\section*{Solution key: capacitively driven wire with a resistive driver}

\textbf{Problem.} A uniform wire of total resistance $R$ and total capacitance $C$ to ground is open at its far end. A voltage source $V_s$ feeds its near end through a series capacitor $C_s$. With an ideal source, the slowest pole rises from $\pi^2/(4RC)$ to $\pi^2/(RC)$ in magnitude as $C_s/C$ falls from infinity to zero. Identify where the ideal source enters, give the source a resistance $R_d$, and find the first correction to the fourfold gain.

\textbf{Conventions.} Position $\xi$ runs from 0 at the driven end to 1 at the open end, and primes denote $d/d\xi$. All elements are linear and constant; inductance and leakage are left out of the model. Time dependence is $e^{st}$, and
\begin{equation}
\kappa=\frac{C_s}{C},\qquad \rho=\frac{R_d}{R},\qquad q^2=sRC,\qquad s=-\frac{\lambda}{RC},\qquad \lambda=x^2 .
\end{equation}
Bandwidth is measured by the smallest nonzero $\lambda$. The gain $G$ is this $\lambda$ with $C_s$ in place, divided by its value when the same driver is connected directly.

\subsection*{(a) Where the assumption enters (6 marks)}

The wire obeys $v''=q^2v$ with $v'(1)=0$, so $v\propto\cosh[q(1-\xi)]$. The current entering it is $i=-v'(0)/R$, which gives the input impedance $R\cosh q/(q\sinh q)$. The source loop supplies the other boundary condition:
\begin{equation}
V_s=\left(R_d+\frac{1}{sC_s}\right)i+v(0).
\end{equation}
The ideal source is the choice $R_d=0$ in this equation. Keeping $R_d$ and using $v(1)=v(0)/\cosh q$,
\begin{equation}
H=\frac{v(1)}{V_s}=\frac{\kappa q}{(1+\rho\kappa q^2)\sinh q+\kappa q\cosh q}.
\end{equation}
For $q\to0$ this gives $H\to\kappa/(1+\kappa)=C_s/(C_s+C)$. The settled swing therefore does not depend on $R_d$.

The poles lie on the real axis. To see this, set $V_s=0$, let $v_c$ be the capacitor voltage, multiply $v''=sRC\,v$ by $v^*$ and integrate by parts. With $i=sC_sv_c$ and $v(0)=-R_di-v_c$,
\begin{equation}
s\left(C\int_0^1|v|^2d\xi+C_s|v_c|^2\right)=-\frac1R\int_0^1|v'|^2d\xi-R_d|i|^2 .
\end{equation}
Hence $s$ is real and not positive. The solution $s=0$ is trapped charge on the floating wire; it is not a pole of $H$, whose limit there is finite. Setting $q=\mathrm{i}x$, where $\mathrm{i}$ is the imaginary unit, gives the pole condition
\begin{equation}
(1-\rho\kappa x^2)\sin x+\kappa x\cos x=0 .
\end{equation}

Take $\rho\kappa\pi^2<1$. There is no root in $0<x\le\pi/2$, because the left side is positive there. For $\pi/2<x<\pi$ the condition reads
\begin{equation}
-\tan x=\frac{\kappa x}{1-\rho\kappa x^2}.
\end{equation}
The left side falls from infinity to zero and the right side rises, so there is one root, and it is the slowest pole. At $\rho=0$ it satisfies $\tan x=-\kappa x$. It moves from $\pi/2$ to $\pi$ as $\kappa$ falls from infinity to zero, so $\lambda$ rises from $\pi^2/4$ to $\pi^2$.

\subsection*{(b) First correction (8 marks)}

\textbf{Capacitive drive.} Let $x_0$ be the slowest root at $\rho=0$, and let $\lambda_0=x_0^2$. Differentiating the pole condition at fixed $\kappa$ gives
\begin{equation}
\left.\frac{dx}{d\rho}\right|_{0}
=\frac{\kappa x_0^2\sin x_0}{(1+\kappa)\cos x_0-\kappa x_0\sin x_0}
=-\frac{\kappa^2x_0^3}{1+\kappa+\kappa^2x_0^2},
\end{equation}
where the last step uses $\sin x_0=-\kappa x_0\cos x_0$. Since $d\lambda=2x\,dx$,
\begin{equation}
\lambda=\lambda_0\left[1-\frac{2\rho\kappa^2\lambda_0}{1+\kappa+\kappa^2\lambda_0}+O(\rho^2)\right].
\end{equation}
For small $\kappa$ the term linear in $\rho$ is of order $\kappa^2$.

\textbf{Direct drive.} Removing $C_s$ corresponds to $\kappa\to\infty$, and the pole condition becomes $\cot x=\rho x$. It has one root in $0<x<\pi/2$, since $\cot x$ falls from infinity to zero while $\rho x$ rises. Writing $x=\pi/2-\delta$ gives $\delta=\pi\rho/2+O(\rho^2)$, hence
\begin{equation}
\lambda_d=\frac{\pi^2}{4}\left[1-2\rho+O(\rho^2)\right].
\end{equation}

\textbf{Gain.} Dividing the two expansions,
\begin{equation}
G=\frac{\lambda}{\lambda_d}=\frac{4\lambda_0}{\pi^2}\left[1+\frac{2\rho(1+\kappa)}{1+\kappa+\kappa^2\lambda_0}+O(\rho^2)\right].
\end{equation}
The correction is positive: driver resistance slows the direct connection by a larger fraction than the capacitive one. If $\kappa\to0$ at fixed $\rho$, then $\lambda\to\pi^2$ and
\begin{equation}
G\to\frac{\pi^2}{\lambda_d(\rho)}=4\left[1+2\rho+O(\rho^2)\right].
\end{equation}
The fourfold limit thus belongs to $\rho=0$.

\subsection*{(c) Size for a metal line with a gate capacitor (6 marks)}

Take a model metal line with assumed totals $R=1000\ \Omega$ and $C=400$ fF. The coupling element is a transistor gate, represented by an assumed constant capacitance $C_s=40$ fF. The driver has an assumed resistance $R_d=100\ \Omega$. Then $\kappa=0.100$, $\rho=0.100$ and $\rho\kappa\pi^2=0.0987$, which is below 1 as part (a) requires.

At $\rho=0$ the root is $x_0=2.863$. The first-order formulas give a fractional reduction of $1.39\,\%$ in the capacitive pole and $20\,\%$ in the direct pole. Their combined effect raises the gain by $18.6\,\%$. The last column below comes from solving the two pole conditions at the full value of $\rho$.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & $R_d=0$ & First order & Full root\\
\hline
Capacitive drive, $\lambda$ & 8.20 & 8.08 & 8.08\\
Direct drive, $\lambda_d$ & 2.47 & 1.97 & 2.04\\
Gain $G$ at this $\kappa$ & 3.32 & 3.94 & 3.96\\
Gain for $\kappa\to0$ & 4 & 4.80 & 4.83\\
\hline
\end{tabular}
\end{center}

The first-order gain at this $\kappa$ differs from the full-root gain by $0.40\,\%$.

How well does the first-order gain follow the full roots as the driver resistance grows? Both are plotted against $R_d$ at fixed $R=1000\ \Omega$, for $\kappa=0.100$ and for the limit $\kappa\to0$. The gain rises with $R_d$ in both cases; the first-order line stays close to the full curve at the finite $\kappa$, while in the limit it falls visibly below it at large $R_d$.

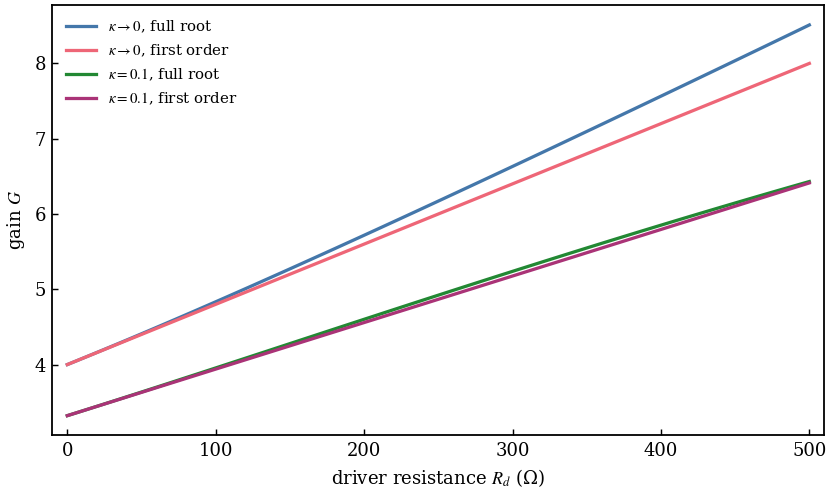

The slowest time constant is $RC/\lambda$. From the full roots, adding $R_d$ changes it from 48.8 ps to 49.5 ps with capacitive drive, and from 162 ps to 196 ps with direct drive. For a source step of 1 V, the settled swing with capacitive drive is 90.9 mV, with or without $R_d$.

\textbf{Answer.} To first order in $R_d/R$, the limiting gain for $C_s/C\to0$ is $4(1+2R_d/R)$. In the model line with its finite $C_s$, driver resistance raises the gain from 3.32 to 3.96.